Silane growth kinetics: first-order hydrogen desorption and the correction for incomplete pairing

In the two-site model of silicon growth from SiH₄, the hydrogen coverage θ fixes the order in silane flux and the apparent activation energy at fixed flux:

n₀ = (1 − θ)/(1 + θ),   E₀ = [(1 − θ)E_a + 2θE_d]/(1 + θ).   (1)

E_a and E_d are the barriers for silane adsorption and H₂ desorption. Equation (1) assumes that desorption is first order in θ. In the model below, this means that every adsorbed H atom is paired with another. We derive what changes when some are not.

The model

We model Si(100) as a lattice of dimers. Each dimer has two sites, each site can hold one H atom, and θ is the fraction of occupied sites, with 0 < θ < 1. The premises are:

• Dimers do not interact with one another. Hydrogen moves among them fast enough to keep its equilibrium distribution at the current θ and temperature T.

• SiH₄ adsorbs on two empty sites that belong to neighbouring dimers. Because dimers are independent, both sites are empty with probability (1 − θ)². Each event adds one Si atom, leaves two H atoms on the surface and releases one H₂. Growth conserves the number of sites.

• H₂ desorbs from doubly occupied dimers, which make up a fraction p₂ of all dimers, and does not return.

• The rate constants per dimer are a = σJ exp(−βE_a) for adsorption and k = ν exp(−βE_d) for desorption. Here J is the incident silane flux and β = 1/(k_B T). The prefactors σ and ν and the barriers do not depend on T, J or θ.

An adsorption event adds two H atoms and a desorption event removes two. In the steady state the growth rate G, in Si atoms per dimer per unit time, is therefore

G = a(1 − θ)² = k p₂.   (2)

We define the order n = ∂ln G/∂ln J at fixed T and the apparent activation energy E_app = −∂ln G/∂β at fixed J. For an ideal gas at fixed temperature J is proportional to pressure, so n is also the order in silane pressure.

Where the assumption enters

Leave p₂ as a general function of θ and β. Define a local desorption order m and an effective desorption energy E_eff:

m = ∂ln p₂/∂ln θ at fixed β,   E_eff = E_d − ∂ln p₂/∂β at fixed θ.   (3)

The logarithmic differentials of the two forms of G in (2) are

d ln G = d ln J − E_a dβ − [2θ/(1 − θ)] d ln θ,

d ln G = −E_eff dβ + m d ln θ.

Multiply the first by m(1 − θ) and the second by 2θ, and add them. The terms in d ln θ cancel, which leaves

n = m(1 − θ)/[m(1 − θ) + 2θ],   E_app = nE_a + (1 − n)E_eff.   (4)

If every H atom shares its dimer with another, then p₂ = θ. This gives m = 1 and E_eff = E_d, and (4) becomes (1). The assumption is thus used twice: it sets the coverage dependence of desorption, and it removes any temperature dependence of p₂ at fixed θ.

Dropping the assumption

Let ε > 0 be the energy released when two singly occupied dimers turn into one full and one empty dimer. We take ε as constant and give the pair no additional entropy. In the grand canonical ensemble, dimers with zero, one and two H atoms then have weights 1, 2z and z² exp(βε). Here z is the weight of one occupied site, and the factor 2 counts the two sites a lone atom can take.

Write the fraction of singly occupied dimers as 2q. Counting H atoms gives p₂ = θ − q, and the fraction of empty dimers is 1 − θ − q. Eliminating z from the weights gives

q² = s²(θ − q)(1 − θ − q),   s = exp(−βε/2).   (5)

With w = √[θ(1 − θ)] and D = √[s² + 4(1 − s²)w²], the positive root is

q = 2sw²/(s + D).   (6)

As s → 0, p₂ tends to θ and desorption is first order. At s = 1, p₂ = θ² and desorption is second order. Differentiating (5), with ds/dβ = −εs/2, and inserting the derivatives in (3) gives

m = (θ/p₂)[1 − s(1 − 2θ)/D],   E_eff = E_d − εq²/(sDp₂).   (7)

Equations (2), (4), (6) and (7) are the full solution of the model.

The first correction

At fixed θ, the expansion of (6) is q = sw − s²/2 + O(s³), so the leading term dominates for s ≪ w. The small parameter contains half the pairing energy because one broken pair makes two singly occupied dimers. To first order in s,

m = 1 + s/(2w),   E_eff = E_d − (εs/2)√[(1 − θ)/θ].

Insert these in (4) and write n = n₀ + Δn and E_app = E₀ + ΔE. At the same coverage,

Δn = sw/(1 + θ)²,   (8)

ΔE = −(E_d − E_a)Δn − εsw/(1 + θ).   (9)

The order rises. The first term of ΔE arises because the steeper desorption law moves weight from E_d to E_a. The second arises because heating breaks pairs, which offsets part of the rise in k. For E_d > E_a both terms lower E_app.

Equation (8) compares two surfaces with equal θ. If we hold the rate constants a and k fixed instead, the coverage shifts as well. Linearising a(1 − θ)² = k(θ − sw) about the coverage for complete pairing gives

Δθ = sw(1 − θ)/(1 + θ).

Since dn₀/dθ = −2/(1 + θ)², the total change in order at the same rate constants is

Δn = sw(3θ − 1)/(1 + θ)³,   (10)

where θ is the coverage before the shift. Equation (9) still holds with this Δn. At θ = 1/2, equation (8) gives Δn = 2s/9 and equation (10) gives 2s/27.

Size for SiH₄ on Si(100) at 600 °C

Take T = 873 K and θ = 0.5, with assumed model energies E_a = 0.2 eV, E_d = 2.0 eV and ε = 0.25 eV. The numbers below belong to this model. The small parameter is s = 0.190, to be compared with w = 1/2.

At θ = 1/2 we have D = 1 and p₂ = 1/[2(1 + s)], and the full solution reduces to

m = 1 + s,   n = (1 + s)/(3 + s),   E_eff = E_d − εs/[2(1 + s)].   (11)

For the comparison at the same rate constants we keep a/k = 2, which gives θ = 1/2 under complete pairing, and solve (2) numerically for the new coverage.

Case | θ | n | E_app (eV)
Complete pairing, equation (1) | 0.500 | 0.333 | 1.400
Same coverage, first order | 0.500 | 0.376 | 1.308
Same coverage, full solution | 0.500 | 0.373 | 1.316
Same rate constants, first order | 0.532 | 0.347 | 1.359
Same rate constants, full solution | 0.527 | 0.348 | 1.361

At the same coverage, the full solution raises the order by 12% and lowers E_app by 84 meV, or 6.0%. In the first-order estimate, the change of weights contributes 76 meV of the drop and pair breaking contributes 16 meV. At the same rate constants, the shifts in n and E_app are each less than half as large. In both comparisons the first-order shifts in n and E_app are within a tenth of the full ones.

The size depends on the pairing energy. At θ = 1/2, an assumed ε = 0.15 eV gives n = 0.406 and E_app = 1.26 eV, while an assumed ε = 0.35 eV gives n = 0.354 and E_app = 1.35 eV.

The pairing energy ε is varied in the plot, which shows E_app at T = 873 K, E_a = 0.2 eV and E_d = 2.0 eV, both at the same coverage (θ = 1/2) and at the same rate constants (a/k = 2). All curves lie below the complete-pairing value of 1.40 eV and approach it as ε grows, and the drop is smaller at the same rate constants. At the same coverage the first-order estimate overstates the drop, increasingly so as ε falls towards and below 0.10 eV, where s = w.

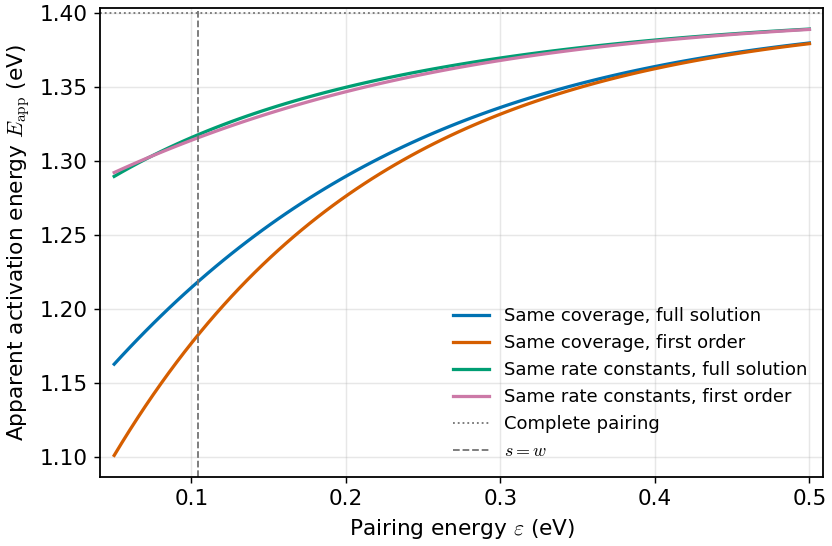

Consequence for extracting parameters

Suppose the model surface, with ε = 0.25 eV and θ = 1/2, supplies n and E_app, and E_a is known. Reading the coverage from (1) gives (1 − n)/(1 + n) = 1/(2 + s) = 0.457, which is below the true value. Reading the desorption barrier from (1) with the true coverage gives (3E_app − E_a)/2 = 1.874 eV, too low by 126 meV.

Using the order itself as the weight, as in (4), gives (E_app − nE_a)/(1 − n) = E_eff = 1.980 eV. This route accounts for the change of weights, and its remaining error is the pair-breaking term in (11), 20 meV.